## Where does equal stiffness enter?

A square array of round copper vias fills an area fraction $f$ of a wafer. The premises are bonded interfaces, linear elasticity, constant coefficients, a stress-free start and no external load. Tension is positive. Angle brackets denote averages over a repeat cell, whose mean stress is zero. With local compliance $S$ and expansion coefficient $\alpha$, heating by $\Delta T$ gives

$$\langle\varepsilon\rangle=\langle S\sigma\rangle+\langle\alpha\rangle\,\Delta T\,\mathbf 1 .$$

**Pause: when does the stress term vanish?** If $S$ is uniform, it leaves the average, and $S\langle\sigma\rangle=0$. Then, in-plane and axially,

$$\alpha_{\rm eff}=(1-f)\alpha_m+f\alpha_v ,$$

where $m$ is the wafer material and $v$ the via. This step uses equal elastic constants.

## Drop the assumption

Let both materials be isotropic, with bulk moduli $K_m,K_v$ and shear moduli $\mu_m,\mu_v$. Now $S=S_m+\delta S$ inside the vias, so the stress term becomes

$$\langle S\sigma\rangle=f\,\delta S\,\langle\sigma\rangle_v .$$

**Pause: which via stress is needed to first order in $\delta S$?** The one for equal constants, because $\delta S$ already stands in front.

To find it, take long vias with fields independent of depth, so the axial strain is uniform. Measure strain from the free expansion of the wafer material, and set $e=(\alpha_v-\alpha_m)\Delta T$. The mean strain is $fe$ in each direction. Write the in-plane displacement fluctuation as $\nabla\phi$, and let $\chi$ be 1 in vias and 0 outside. Equilibrium gives

$$\nabla^2\phi=\frac{9K_m}{3K_m+4\mu_m}\,e(\chi-f).$$

By the square symmetry, the two in-plane strains averaged over a via are equal, so each gets half of this dilatation. Subtracting the via's free strain $e$ leaves the mean elastic strains

$$\varepsilon^{\rm el}_{\parallel}=(1-f)e\left[\frac{9K_m}{2(3K_m+4\mu_m)}-1\right],\qquad \varepsilon^{\rm el}_z=-(1-f)e .$$

Hooke's law then yields

$$\langle\sigma_\parallel\rangle_v=-P,\quad \langle\sigma_z\rangle_v=-2P,\quad P=\frac{9K_m\mu_m}{3K_m+4\mu_m}(1-f)e .$$

**Pause: will the in-plane and axial corrections agree?** The stress is not hydrostatic, so a shear-modulus difference separates them. Applying $f\,\delta S$ and dividing by $\Delta T$:

$$\delta\alpha_\parallel=A\left[\frac49\left(\frac1{K_m}-\frac1{K_v}\right)+\frac16\left(\frac1{\mu_v}-\frac1{\mu_m}\right)\right],$$

$$\delta\alpha_z=A\left[\frac49\left(\frac1{K_m}-\frac1{K_v}\right)-\frac13\left(\frac1{\mu_v}-\frac1{\mu_m}\right)\right],$$

$$A=f(1-f)(\alpha_v-\alpha_m)\frac{9K_m\mu_m}{3K_m+4\mu_m}.$$

## Put in the dense test array

Here $f=0.2$. The model wafer has assumed values $K_m=100$ GPa, $\mu_m=65$ GPa and $\alpha_m=2.5$ ppm/K.

For copper, the compiled values are $C_{11}=168.3$, $C_{12}=121.2$ and $C_{44}=75.7$ GPa (Blaschke), and $\alpha_v=16.5$ ppm/K (Kaye and Laby Online). Treat the via as an isotropic aggregate with $K_v=(C_{11}+2C_{12})/3$ and $\mu_v$ the mean of the Voigt and Reuss values,

$$\mu_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}.$$

This gives $K_v=137$ GPa and $\mu_v=47.5$ GPa.

**Pause: predict the signs.** The via is stiffer in bulk but softer in shear. Both terms raise the in-plane coefficient; axially they oppose each other.

The separation of the in-plane and axial corrections by a shear-modulus difference is plotted against $\mu_v$, with $f=0.2$, $K_m=100$ GPa, $\mu_m=65$ GPa, $K_v=137$ GPa, $\alpha_m=2.5$ ppm/K and $\alpha_v=16.5$ ppm/K held fixed. The curves meet at $\mu_v=\mu_m$, where only the positive bulk term remains. Toward softer vias the in-plane correction grows while the axial one falls, and at the copper value the axial correction is already negative.

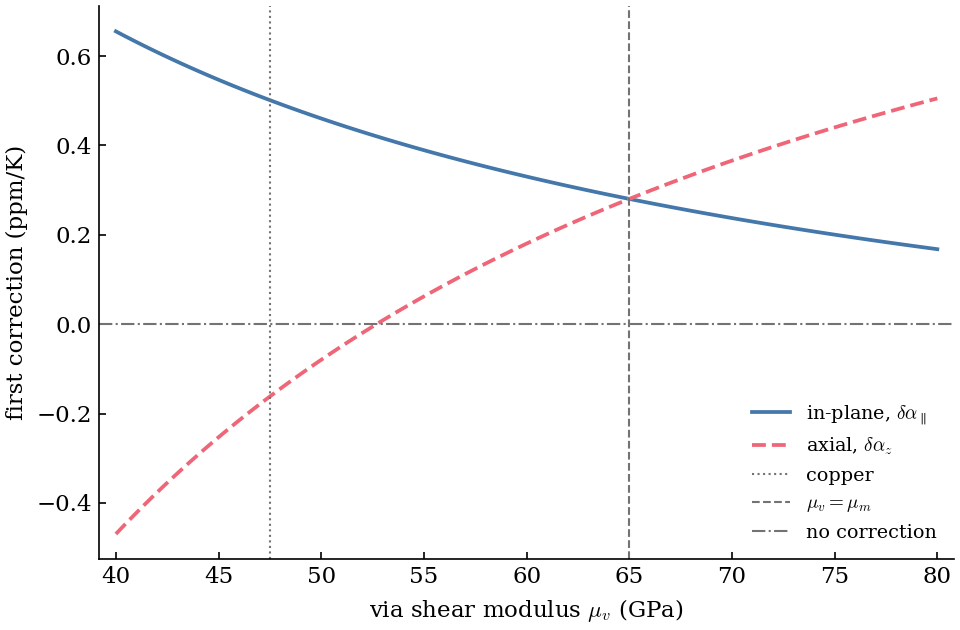

| Direction | Equal constants (ppm/K) | First correction (ppm/K) | Corrected (ppm/K) |
|---|---:|---:|---:|
| In-plane | 5.30 | 0.502 | 5.80 |
| Axial | 5.30 | −0.162 | 5.14 |

For this model, the in-plane correction is 9.5 percent of the equal-constants result, and the axial correction is negative.